# Why a filling plateau need not count the traps

When longer pulses trap no more charge, many people conclude that every trap is full. But a plateau requires only that capture equals emission. The model here has identical electron traps at a silicon/oxide interface at 200 K, with a barrier that rises linearly with the trapped charge.

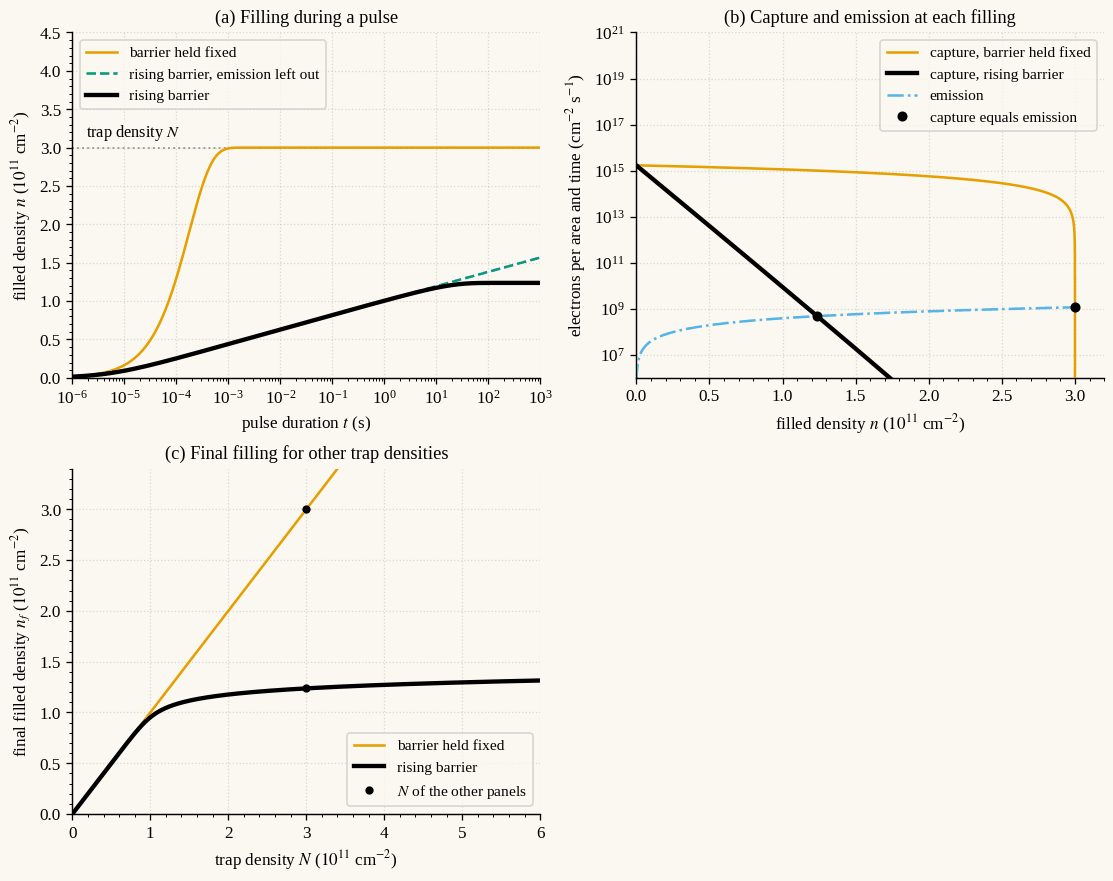

Start with the orange curve in (b). With a fixed barrier, capture slows only as empty traps run out, so it meets emission when practically all are full.

Each trapped electron, however, repels the next. Electrons must climb thermally to the interface, so a linearly rising barrier cuts capture exponentially: the black line. Emission per filled trap is unchanged, because the trap's depth below the local band edge stays fixed. The black line's crossing with emission sets the plateau in (a).

Now double $N$, the trap density, from 3 to 6 (densities in $10^{11}$ cm$^{-2}$). At the filling where the lines crossed, there are about 2.7 times as many empty traps, which raises capture by 0.43 decade. The black line falls roughly nine decades by $n=1.7$, or one per 0.19. The crossing therefore moves by only $0.43\times0.19\approx0.08$. Check this against the black curve in (c): the plateau counts traps only where that curve still follows the orange one.